\section*{Why do the ladder sum, particle-particle RPA and ladder CCD give the same correlation energy?}

\textbf{Question.} Starting from a Hartree--Fock determinant, I can define a correlation energy in three ways. I can add up all particle-particle and hole-hole ladder diagrams of many-body perturbation theory. I can solve the eigenvalue problem of the particle-particle random-phase approximation (pp-RPA), sum its two-electron addition energies and subtract the trace of its particle-particle block. Or I can keep the ladder terms of the coupled-cluster doubles (CCD) equations and solve for the amplitudes.

How does one prove that these are the same number? The pp-RPA describes states with $N\pm2$ electrons and contains a chemical potential, so why should the $N$-electron energy be independent of it, and why can the removal energies be used in place of the addition energies? The amplitude equation is quadratic, so which root is meant? And through which order is the result correct? I would like to see it worked out for minimal-basis H$_2$.

\textbf{Answer.} All three constructions are built from one symmetric matrix $M$ in the space of orbital pairs and one diagonal matrix of signs $\eta$. The ladder series sums to an expression in the eigenvalues of $\eta M$, these eigenvalues are the pp-RPA energies, and the ladder CCD equation says that a certain subspace is invariant under $\eta M$.

\subsection*{1. Premises and notation}

Take a finite orthonormal basis of spin orbitals with real integrals. The reference $\Phi$ is a Hartree--Fock determinant of $N$ electrons, with canonical orbital energies $\epsilon_p$. The labels $i,j,k,l$ denote occupied orbitals, $a,b,c,d$ unoccupied ones and $p,q,r,s$ either kind; there are at least two of each kind. The antisymmetrized integrals are $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, with $p$ and $r$ belonging to electron 1.

For each ordered pair $\kappa=(p<q)$ define $b_\kappa^\dagger=a_p^\dagger a_q^\dagger$ and $b_\kappa=a_qa_p$, and for $\kappa'=(r<s)$ put $V_{\kappa\kappa'}=\langle pq\|rs\rangle$. With braces for normal order relative to $\Phi$, Wick's theorem gives $H-\mu\hat N=E_{\rm HF}-\mu N+H_0+W$, where
\begin{equation}
H_0=\sum_p(\epsilon_p-\mu)\{a_p^\dagger a_p\},\qquad
W=\sum_{\kappa\kappa'}V_{\kappa\kappa'}\{b_\kappa^\dagger b_{\kappa'}\}.
\end{equation}
The restriction to ordered pairs absorbs the factor $1/4$ of the unrestricted sum. Orders of perturbation theory are powers of $\lambda$ in $H_0+\lambda W$, with the orbitals and the $\epsilon_p$ held fixed. The physical value is $\lambda=1$.

There are $n_+$ particle pairs $P,Q$ of the type $(a<b)$ and $n_-$ hole pairs $I,J$ of the type $(i<j)$. Together they span the pair space. Their unperturbed energies are
\begin{equation}
\omega_P=\epsilon_a+\epsilon_b-2\mu,\qquad \omega_I=2\mu-\epsilon_i-\epsilon_j .
\end{equation}
Let $M_0$ be the diagonal matrix of these energies, with the particle pairs first, and let $V$ be the matrix of the $V_{\kappa\kappa'}$ within pair space. Define
\begin{equation}
M=M_0+V=\begin{pmatrix}A&B\\B^T&C\end{pmatrix},\qquad
\eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
where the unit blocks of $\eta$ have the sizes $n_+$ and $n_-$. Written out, the blocks of $M$ are
\begin{equation}\label{blocks}
\begin{aligned}
A_{ab,cd}&=(\epsilon_a+\epsilon_b-2\mu)\delta_{ac}\delta_{bd}+\langle ab\|cd\rangle,\\
B_{ab,ij}&=\langle ab\|ij\rangle,\\
C_{ij,kl}&=(2\mu-\epsilon_i-\epsilon_j)\delta_{ik}\delta_{jl}+\langle ij\|kl\rangle .
\end{aligned}
\end{equation}
The derivation uses two further premises.
\begin{itemize}
\item \emph{Gap:} $\epsilon_i<\mu<\epsilon_a$ for all $i$ and $a$, so that $M_0$ is positive definite.
\item \emph{Stability:} for this $\mu$, the matrix $M$ is positive definite.
\end{itemize}
It follows that $M(\lambda)=M_0+\lambda V=(1-\lambda)M_0+\lambda M$ is positive definite for $0\le\lambda\le1$. Whatever is proved below for $M$ from positive definiteness therefore holds for $M(\lambda)$ on this interval. The norm of a matrix means its largest singular value.

\subsection*{2. The ladder diagrams of order $n$}

Let operators evolve in imaginary time, $O(\tau)=e^{\tau H_0}Oe^{-\tau H_0}$, and let $\mathcal T$ order them in time. Because of the gap, $\Phi$ is the nondegenerate ground state of $H_0$, and the linked-cluster theorem gives the energy of order $n$ as
\begin{equation}\label{linked}
E^{(n)}=\lim_{\beta\to\infty}\frac{(-1)^{n+1}}{\beta\,n!}\int_0^\beta d\tau_1\cdots\int_0^\beta d\tau_n\,
\langle\Phi|\mathcal T\,W(\tau_1)\cdots W(\tau_n)|\Phi\rangle_{\rm conn}.
\end{equation}
Since $W$ is normal ordered, no contraction joins a vertex to itself, and $E^{(1)}=0$.

Call a connected contraction a \emph{ladder} if the two annihilators of each vertex are contracted with the two creators of a single other vertex. In a ladder the pairs stay together, so it is built from the pair contraction
\begin{equation}
\langle\Phi|\mathcal T\,b_\kappa(\tau)b_{\kappa'}^\dagger(0)|\Phi\rangle=\delta_{\kappa\kappa'}\,g_\kappa(\tau).
\end{equation}
A pair operator contains two fermion operators, so moving it past other operators produces no sign. From $b_\kappa(\tau)=e^{-(\epsilon_p+\epsilon_q-2\mu)\tau}b_\kappa$ one finds, with the step function $\theta$,
\begin{equation}
g_P(\tau)=\theta(\tau)\,e^{-\omega_P\tau},\qquad g_I(\tau)=\theta(-\tau)\,e^{\omega_I\tau}.
\end{equation}
For a pair of one occupied and one unoccupied orbital, both $b_\kappa$ and $b_\kappa^\dagger$ annihilate $\Phi$. Its contraction vanishes, and such pairs drop out of every ladder.

The Fourier transforms $\int d\tau\,e^{i\nu\tau}g_\kappa(\tau)$ are $1/(\omega_P-i\nu)$ for a particle pair and $1/(\omega_I+i\nu)$ for a hole pair. They form the diagonal matrix
\begin{equation}\label{G}
G(\nu)=(M_0-i\nu\eta)^{-1}.
\end{equation}

In a ladder each vertex has one successor and one predecessor, and connectedness makes the $n$ vertices form a single cycle. There are $(n-1)!$ such cycles, and they give equal integrals because the times can be relabelled. The integrand depends on time differences and decays exponentially with them. For large $\beta$ one time integral therefore supplies the factor $\beta$, and the others form a closed convolution, which is a single frequency integral of a matrix product. The ladder part of \eqref{linked} is thus
\begin{equation}\label{order}
E_L^{(n)}=\frac{(-1)^{n+1}}{n}\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\operatorname{Tr}\big[(GV)^n\big],\qquad n\ge2 .
\end{equation}
All time orderings have been integrated over. The formula contains the particle-particle ladders, the hole-hole ladders and the chains that pass back and forth between the two kinds of pair through $B$ and $B^T$.

\subsection*{3. The pp-RPA and its spectrum}

The pp-RPA is defined by summing the same chain with open ends to obtain the pair propagator. At $\lambda=1$ this sum obeys $\mathcal G=G-GV\mathcal G$, and \eqref{G} gives $\mathcal G=(M-i\nu\eta)^{-1}$. Its poles lie at $i\nu=\Omega$, where
\begin{equation}\label{rpa}
Mz=\Omega\,\eta z,\qquad\text{that is,}\qquad \eta Mz=\Omega z .
\end{equation}
Inserting eigenstates of $H$ into the pair propagator of the interacting ground state gives the denominators $E_m(N+2)-E_0(N)-2\mu-i\nu$ from $\tau>0$ and $E_m(N-2)-E_0(N)+2\mu+i\nu$ from $\tau<0$. This fixes the meaning and the sign convention of the eigenvalues: they are the pp-RPA values of
\begin{equation}\label{meaning}
\begin{aligned}
\Omega_m^{N+2}&=E_m(N+2)-E_0(N)-2\mu,\\
\Omega_m^{N-2}&=E_0(N)-E_m(N-2)-2\mu .
\end{aligned}
\end{equation}

By stability, $M$ has a positive definite square root, and
\begin{equation}
M^{1/2}(\eta M)M^{-1/2}=M^{1/2}\eta M^{1/2}.
\end{equation}
The right side is real and symmetric, so $\eta M$ is diagonalizable with real eigenvalues. The right side is also congruent to $\eta$. By Sylvester's law of inertia it has $n_+$ positive eigenvalues, which are the $\Omega_m^{N+2}$, and $n_-$ negative ones, which are the $\Omega_m^{N-2}$. None is zero.

Let $e_m$ be orthonormal eigenvectors of the symmetric matrix. Then $z_m=|\Omega_m|^{1/2}M^{-1/2}e_m$ solves \eqref{rpa} and satisfies $z_m^TMz_{m'}=|\Omega_m|\delta_{mm'}$. Using \eqref{rpa} once more gives
\begin{equation}\label{norm}
z_m^T\eta z_{m'}=\operatorname{sgn}(\Omega_m)\,\delta_{mm'} .
\end{equation}
Addition vectors thus have positive $z^T\eta z$, and removal vectors have negative $z^T\eta z$. Finally, the sum of all eigenvalues is $\operatorname{Tr}(\eta M)=\operatorname{Tr}A-\operatorname{Tr}C$, which can be rearranged as
\begin{equation}\label{trace}
\sum_m\Omega_m^{N+2}-\operatorname{Tr}A=-\sum_m\Omega_m^{N-2}-\operatorname{Tr}C .
\end{equation}

\subsection*{4. Summing the ladders}

Let $\omega_{\min}$ be the smallest diagonal element of $M_0$, so that $\|G\|=(\omega_{\min}^2+\nu^2)^{-1/2}$. Take $\lambda$ real with $|\lambda|\,\|V\|<\omega_{\min}$. The terms $\lambda^n\operatorname{Tr}[(GV)^n]$ are then bounded by a convergent geometric series whose sum over $n\ge2$ falls off as $\nu^{-2}$. Sum and integral may be interchanged, and the series of the logarithm gives
\begin{equation}\label{log}
E_L(\lambda)=\sum_{n\ge2}\lambda^nE_L^{(n)}
=\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\Big[\ln\det(1+\lambda GV)-\lambda\operatorname{Tr}(GV)\Big].
\end{equation}
Because $G(-\nu)$ is the complex conjugate of $G(\nu)$, the imaginary part of the integrand is odd in $\nu$ and integrates to zero. For the real part, use $1+\lambda GV=G\,[M(\lambda)-i\nu\eta]$ and $|\det\eta|=1$. With $\Omega_m(\lambda)$ the eigenvalues of $\eta M(\lambda)$,
\begin{equation}
|\det(1+\lambda GV)|^2=\frac{\prod_m[\Omega_m(\lambda)^2+\nu^2]}{\prod_\kappa(\omega_\kappa^2+\nu^2)},\qquad
\operatorname{Re}\operatorname{Tr}(GV)=\sum_\kappa\frac{\omega_\kappa V_{\kappa\kappa}}{\omega_\kappa^2+\nu^2}.
\end{equation}
Both products have $n_++n_-$ factors, so they can be matched one to one. The required integrals are, for $\omega>0$,
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\frac{\omega}{\omega^2+\nu^2}=\frac12,\qquad
\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\ln\frac{\Omega^2+\nu^2}{\omega^2+\nu^2}=|\Omega|-\omega .
\end{equation}
The second follows from the first: it vanishes at $|\Omega|=\omega$, and its derivative with respect to $|\Omega|$ is $1$. Equation \eqref{log} becomes
\begin{equation}\label{half}
E_L(\lambda)=\frac12\sum_m|\Omega_m(\lambda)|-\frac12\operatorname{Tr}M_0-\frac\lambda2\operatorname{Tr}V .
\end{equation}

This expression continues analytically to $\lambda=1$. No eigenvalue passes through zero for $0\le\lambda\le1$, so a fixed contour separates the negative eigenvalues from the positive ones. The projector $\Pi(\lambda)$ onto the removal eigenvectors is a contour integral of the resolvent of $\eta M(\lambda)$ and is therefore analytic along the interval. So is $\sum_m|\Omega_m|=\operatorname{Tr}[\eta M(\lambda)(1-2\Pi)]$. If $\|V\|<\omega_{\min}$, the series itself converges to \eqref{half} at $\lambda=1$. Otherwise the ladder sum is defined as this continuation.

At $\lambda=1$ the two traces in \eqref{half} add up to $\operatorname{Tr}M=\operatorname{Tr}A+\operatorname{Tr}C$. The ladder sum $E_L=E_L(1)$ is then the mean of the two sides of \eqref{trace}, and since these are equal,
\begin{equation}\label{plasmon}
E_L=\sum_m\Omega_m^{N+2}-\operatorname{Tr}A=-\sum_m\Omega_m^{N-2}-\operatorname{Tr}C .
\end{equation}

\subsection*{5. Ladder CCD is a Riccati equation}

Arrange the doubles amplitudes in an $n_+\times n_-$ matrix, $T_{PI}=t_{ij}^{ab}$, and write $\hat T=\sum_{PI}T_{PI}\,b_P^\dagger b_I$. The CCD energy and amplitude equations are
\begin{equation}
E_{\rm CC}=\langle\Phi|W\hat T|\Phi\rangle=\operatorname{Tr}(B^TT),\qquad
\langle\Phi|b_I^\dagger b_P\,\big[(H_0+W)e^{\hat T}\big]_{\rm conn}|\Phi\rangle=0 .
\end{equation}
Ladder CCD keeps the $H_0$ term and those contractions of $W$ in which every pair stays together, which is the rule that defines a ladder diagram. The nonzero pair contractions are $\langle b_Pb_Q^\dagger\rangle=\delta_{PQ}$ and $\langle b_I^\dagger b_J\rangle=\delta_{IJ}$, and they bring no signs. The terms are as follows.
\begin{itemize}
\item The commutator $[H_0,\hat T]$ gives $(\omega_P+\omega_I)T_{PI}$.
\item $W$ without an amplitude gives $B_{PI}$.
\item $W$ joined to one amplitude through its particle pair gives $\sum_QV_{PQ}T_{QI}$. Joined through its hole pair, it gives $\sum_JT_{PJ}V_{JI}$.
\item In $\frac12W\hat T^2$, the vertex takes the hole pair of one amplitude and the particle pair of the other. The two ways of assigning these roles cancel the factor $\frac12$ and leave $\sum_{JQ}T_{PJ}V_{JQ}T_{QI}$.
\end{itemize}
A vertex has two pairs, so it cannot be connected in this way to a third amplitude. With unrestricted orbital sums, each sum over a pair acquires a factor $\frac12$, and the equation reads
\begin{equation}
\begin{aligned}
0={}&\langle ab\|ij\rangle+(\epsilon_a+\epsilon_b-\epsilon_i-\epsilon_j)\,t_{ij}^{ab}
+\frac12\sum_{cd}\langle ab\|cd\rangle\,t_{ij}^{cd}\\
&+\frac12\sum_{kl}t_{kl}^{ab}\langle kl\|ij\rangle
+\frac14\sum_{klcd}t_{kl}^{ab}\langle kl\|cd\rangle\,t_{ij}^{cd}.
\end{aligned}
\end{equation}
By \eqref{blocks}, its matrix form is the algebraic Riccati equation
\begin{equation}\label{riccati}
\mathcal R(T)\equiv B+AT+TC+TB^TT=0 .
\end{equation}

\subsection*{6. The root that reproduces the ladder sum}

\emph{Existence.} Write the $n_-$ removal vectors as the columns of a matrix with upper block $X$ and square lower block $Y$. With $\Omega_-$ the diagonal matrix of their eigenvalues, \eqref{rpa} reads
\begin{equation}\label{XY}
AX+BY=X\Omega_-,\qquad B^TX+CY=-Y\Omega_- .
\end{equation}
The normalization \eqref{norm} gives $Y^TY=1+X^TX$, which is positive definite, so $Y$ is invertible. Put $T=XY^{-1}$ and multiply both equations from the right by $Y^{-1}$:
\begin{equation}\label{sim}
AT+B=T\,(Y\Omega_-Y^{-1}),\qquad B^TT+C=-Y\Omega_-Y^{-1}.
\end{equation}
Substituting the second equation into the first gives $AT+B=-T(B^TT+C)$, which is \eqref{riccati}. Moreover,
\begin{equation}
1-T^TT=(Y^{-1})^T(Y^TY-X^TX)Y^{-1}=(YY^T)^{-1}
\end{equation}
is positive definite, so this solution has $\|T\|<1$.

\emph{Uniqueness.} For any $T$, block multiplication gives
\begin{equation}\label{triangle}
\begin{pmatrix}1&-T\\0&1\end{pmatrix}\eta M\begin{pmatrix}1&T\\0&1\end{pmatrix}
=\begin{pmatrix}A+TB^T&\mathcal R(T)\\-B^T&-(C+B^TT)\end{pmatrix}.
\end{equation}
The outer matrices on the left are inverses of each other. If $\mathcal R(T)=0$, the vectors $z$ with upper part $Ty$ and lower part $y$ therefore form an $n_-$-dimensional invariant subspace of $\eta M$. Since $\eta M$ is diagonalizable, this subspace is spanned by eigenvectors.

If $T$ is real and $\|T\|<1$, every nonzero vector in the subspace has $z^T\eta z=y^T(T^TT-1)y<0$. An eigenvector obeys $\Omega\,z^T\eta z=z^TMz>0$, so those in the subspace have negative eigenvalues. The subspace is then the span of the $n_-$ removal vectors, and $T=XY^{-1}$. Thus \eqref{riccati} has one and only one real solution with $\|T\|<1$. It varies continuously with the projector $\Pi(\lambda)$ and vanishes at $\lambda=0$, so it is the root that grows out of perturbation theory.

\emph{Energy.} By \eqref{sim}, the matrix $-(C+B^TT)$ is similar to $\Omega_-$. The right side of \eqref{triangle} is block triangular at this root, so the other diagonal block, $A+TB^T$, has the remaining eigenvalues $\Omega_m^{N+2}$. Take the trace of each block, use $\operatorname{Tr}(TB^T)=\operatorname{Tr}(B^TT)$ and compare with \eqref{plasmon}:
\begin{equation}\label{result}
\boxed{E_L=\operatorname{Tr}(B^TT)=\sum_m\Omega_m^{N+2}-\operatorname{Tr}A=-\sum_m\Omega_m^{N-2}-\operatorname{Tr}C}
\end{equation}
The ladder sum, the ladder CCD energy and both pp-RPA expressions coincide. This holds for a canonical Hartree--Fock reference in a finite basis with real integrals, under the gap and stability premises, with the sign convention \eqref{meaning} and the root $\|T\|<1$.

\subsection*{7. Independence of the chemical potential}

Replace $\mu$ by $\mu+\delta$. According to \eqref{blocks}, $A$ becomes $A-2\delta$, $C$ becomes $C+2\delta$ and $B$ is unchanged. In the Riccati equation the changes $-2\delta T$ and $+2\delta T$ cancel, so $T$ and $\operatorname{Tr}(B^TT)$ do not depend on $\mu$.

In the eigenvalue problem, $\eta M$ becomes $\eta M-2\delta$. The eigenvectors stay the same and every eigenvalue drops by $2\delta$. Hence $\sum_m\Omega_m^{N+2}$ and $\operatorname{Tr}A$ both drop by $2n_+\delta$, while $-\sum_m\Omega_m^{N-2}$ and $\operatorname{Tr}C$ both rise by $2n_-\delta$. Both differences in \eqref{result} are unchanged.

It is therefore enough that the gap and stability premises hold for one value of $\mu$. At any other value \eqref{result} remains true, provided the eigenvalues are assigned to addition and removal by the sign of $z^T\eta z$, which the shift leaves alone.

\subsection*{8. Order of agreement with the full perturbation series}

Restore $\lambda$ in \eqref{riccati} and insert $T=\lambda T^{(1)}+\lambda^2T^{(2)}+\cdots$. With $V_{\rm pp}$ and $V_{\rm hh}$ the diagonal blocks of $V$, the first two orders give
\begin{equation}
T^{(1)}_{PI}=-\frac{B_{PI}}{\omega_P+\omega_I},\qquad
T^{(2)}_{PI}=-\frac{(V_{\rm pp}T^{(1)}+T^{(1)}V_{\rm hh})_{PI}}{\omega_P+\omega_I}.
\end{equation}
The energy is $\lambda\operatorname{Tr}(B^TT)$. It has no first-order term, and its next two coefficients are
\begin{equation}\label{second}
E_L^{(2)}=-\sum_{PI}\frac{B_{PI}^2}{\omega_P+\omega_I}
=-\frac14\sum_{ijab}\frac{\langle ab\|ij\rangle^2}{\epsilon_a+\epsilon_b-\epsilon_i-\epsilon_j},
\end{equation}
\begin{equation}\label{third}
E_L^{(3)}=\operatorname{Tr}\big[T^{(1)T}\big(V_{\rm pp}T^{(1)}+T^{(1)}V_{\rm hh}\big)\big].
\end{equation}
Because $W$ is normal ordered, $W\Phi=\sum_{PI}B_{PI}\,b_P^\dagger b_I\Phi$, and each determinant in this sum has the unperturbed excitation energy $\omega_P+\omega_I$. Equation \eqref{second} is thus the complete second-order Rayleigh--Schr\"odinger energy, that is, the second-order M{\o}ller--Plesset correction. In terms of diagrams, with two vertices the annihilators of each have nowhere to go except to the creators of the other, so every contraction is a ladder. The ladder energy is exact through second order.

With three vertices, the two annihilators of one vertex can go to different vertices, and such contractions are missing from \eqref{third}. The following example shows that their sum need not vanish.

\subsection*{9. Minimal-basis H$_2$}

Use atomic units, with lengths in bohr and energies in hartree. Place two protons at the distance $R=1.4$, and put on each a normalized Gaussian $\chi\propto e^{-\zeta r^2}$ with the assumed exponent $\zeta=0.4$. All numbers below belong to this model.

The overlap is $S=e^{-\zeta R^2/2}$. The orbitals $\sigma_{g,u}=(\chi_1\pm\chi_2)/\sqrt{2(1\pm S)}$ have opposite parity, so they diagonalize the Fock matrix of $\Phi=\sigma_g^2$. The products $\chi_1^2$, $\chi_2^2$ and $\chi_1\chi_2/S$ are unit Gaussian charges of exponent $2\zeta$, centered on the two nuclei and on the midpoint. The potential of one such charge at the distance $x$, and the repulsion of two whose centers are $x$ apart, are
\begin{equation}
v(x)=\frac{\operatorname{erf}(\sqrt{2\zeta}\,x)}{x},\qquad
w(x)=\frac{\operatorname{erf}(\sqrt{\zeta}\,x)}{x},
\end{equation}
with the limits taken at $x=0$. Adding kinetic energy and nuclear attraction gives the one-electron integrals
\begin{equation}
\begin{gathered}
h_{11}=\tfrac32\zeta-v(0)-v(R),\qquad
h_{12}=S\big[\tfrac12\zeta(3-\zeta R^2)-2v(R/2)\big],\\
h_{g,u}=\frac{h_{11}\pm h_{12}}{1\pm S}.
\end{gathered}
\end{equation}
Expanding $\sigma_g^2$, $\sigma_u^2$ and $\sigma_g\sigma_u$ in the three charges gives the Coulomb integrals and the exchange integral:
\begin{equation}
\begin{gathered}
J_{gg,uu}=\frac{(1+2S^2)w(0)+w(R)\pm4S\,w(R/2)}{2(1\pm S)^2},\\
J_{gu}=\frac{(1-2S^2)w(0)+w(R)}{2(1-S^2)},\qquad
K=\frac{w(0)-w(R)}{2(1-S^2)}.
\end{gathered}
\end{equation}
Their values are $J_{gg}=0.6658$, $J_{uu}=0.5673$, $J_{gu}=0.5759$ and $K=0.1378$. The orbital energies are $\epsilon_g=h_g+J_{gg}=-0.5123$ and $\epsilon_u=h_u+2J_{gu}-K=0.5099$, with the gap $\Delta=\epsilon_u-\epsilon_g=1.0223$.

There is one particle pair, $(\sigma_u{\uparrow},\sigma_u{\downarrow})$, and one hole pair, $(\sigma_g{\uparrow},\sigma_g{\downarrow})$. The blocks are therefore numbers:
\begin{equation}
A=2\epsilon_u-2\mu+J_{uu},\qquad B=K,\qquad C=2\mu-2\epsilon_g+J_{gg}.
\end{equation}
Put $D=(A+C)/2=\Delta+(J_{gg}+J_{uu})/2=1.6388$, which contains no $\mu$. The Riccati equation is $K+2Dt+Kt^2=0$. Its two roots have the product $1$, and the one with $|t|<1$ gives
\begin{equation}\label{h2}
t=\frac{\sqrt{D^2-K^2}-D}{K}=-0.04210,\qquad
E_L=Kt=\sqrt{D^2-K^2}-D=-0.005800.
\end{equation}
The pp-RPA secular equation is $(A-\Omega)(C+\Omega)=K^2$, with the roots
\begin{equation}
\Omega^{N\pm2}=\frac{A-C}{2}\pm\sqrt{D^2-K^2}.
\end{equation}
The table evaluates them at the middle of the gap and at a chemical potential higher by $0.3$. In both cases $\mu$ lies in the gap, $A>0$ and $AC>K^2$, so the premises hold.

\begin{center}
\begin{tabular}{lrr}
 & midgap & shifted\\ \hline
$\mu$ & $-0.001187$ & $0.298813$\\
$A$ & $1.589596$ & $0.989596$\\
$C$ & $1.688081$ & $2.288081$\\
$\Omega^{N+2}$ & $1.583796$ & $0.983796$\\
$\Omega^{N-2}$ & $-1.682281$ & $-2.282281$\\ \hline
$\Omega^{N+2}-A$ & $-0.005800$ & $-0.005800$\\
$-\Omega^{N-2}-C$ & $-0.005800$ & $-0.005800$
\end{tabular}
\end{center}

All four differences equal the ladder CCD energy \eqref{h2}. At midgap $\omega_{\min}=\Delta$, and $\|V\|=0.7629$ is smaller than this, so the ladder series itself converges to the same value.

For comparison, take full configuration interaction (FCI) in this basis. By parity, $\Phi$ couples to the single determinant $\sigma_u^2$, with the matrix element $K$. That determinant lies above $\Phi$ by $2h_u+J_{uu}-2h_g-J_{gg}=2\Delta+U$, where $U=J_{gg}+J_{uu}+2(K-2J_{gu})$. The lower eigenvalue of $H_0+\lambda W$ in this two-dimensional space is
\begin{equation}
\begin{aligned}
E_{\rm FCI}(\lambda)&=\Delta+\tfrac12\lambda U-\sqrt{(\Delta+\tfrac12\lambda U)^2+(\lambda K)^2}\\
&=-\lambda^2\frac{K^2}{2\Delta}+\lambda^3\frac{K^2U}{4\Delta^2}+O(\lambda^4),
\end{aligned}
\end{equation}
whereas \eqref{second} and \eqref{third} give
\begin{equation}
E_L(\lambda)=-\lambda^2\frac{K^2}{2\Delta}+\lambda^3\frac{K^2(J_{gg}+J_{uu})}{4\Delta^2}+O(\lambda^4).
\end{equation}
The second-order coefficients agree and equal $-0.009282$. The third-order coefficient is $0.005598$ for the ladders and $-0.003609$ for FCI, because the ladders lack the part $2(K-2J_{gu})$ of $U$. At $\lambda=1$ the FCI correlation energy is $-0.015006$ hartree, and the ladder energy of $-0.005800$ hartree is a fraction $0.39$ of it.

The ladder and FCI energies, divided by $\lambda^2$ and plotted against $\lambda$ at $R=1.4$ and $\zeta=0.4$, start from the same second-order value and then move in opposite directions. Their tangents at $\lambda=0$ are the expansions through third order, with the slopes $0.005598$ and $-0.003609$ hartree. In this model the ladder sum therefore lies farther from FCI than the second-order energy does for all $0<\lambda\le1$.

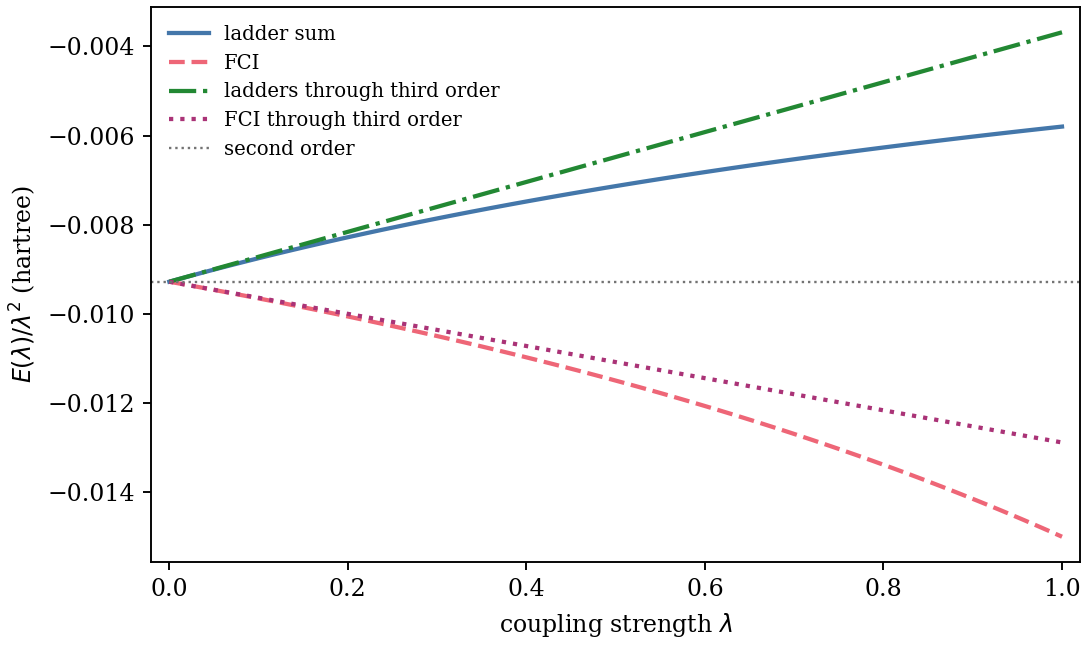

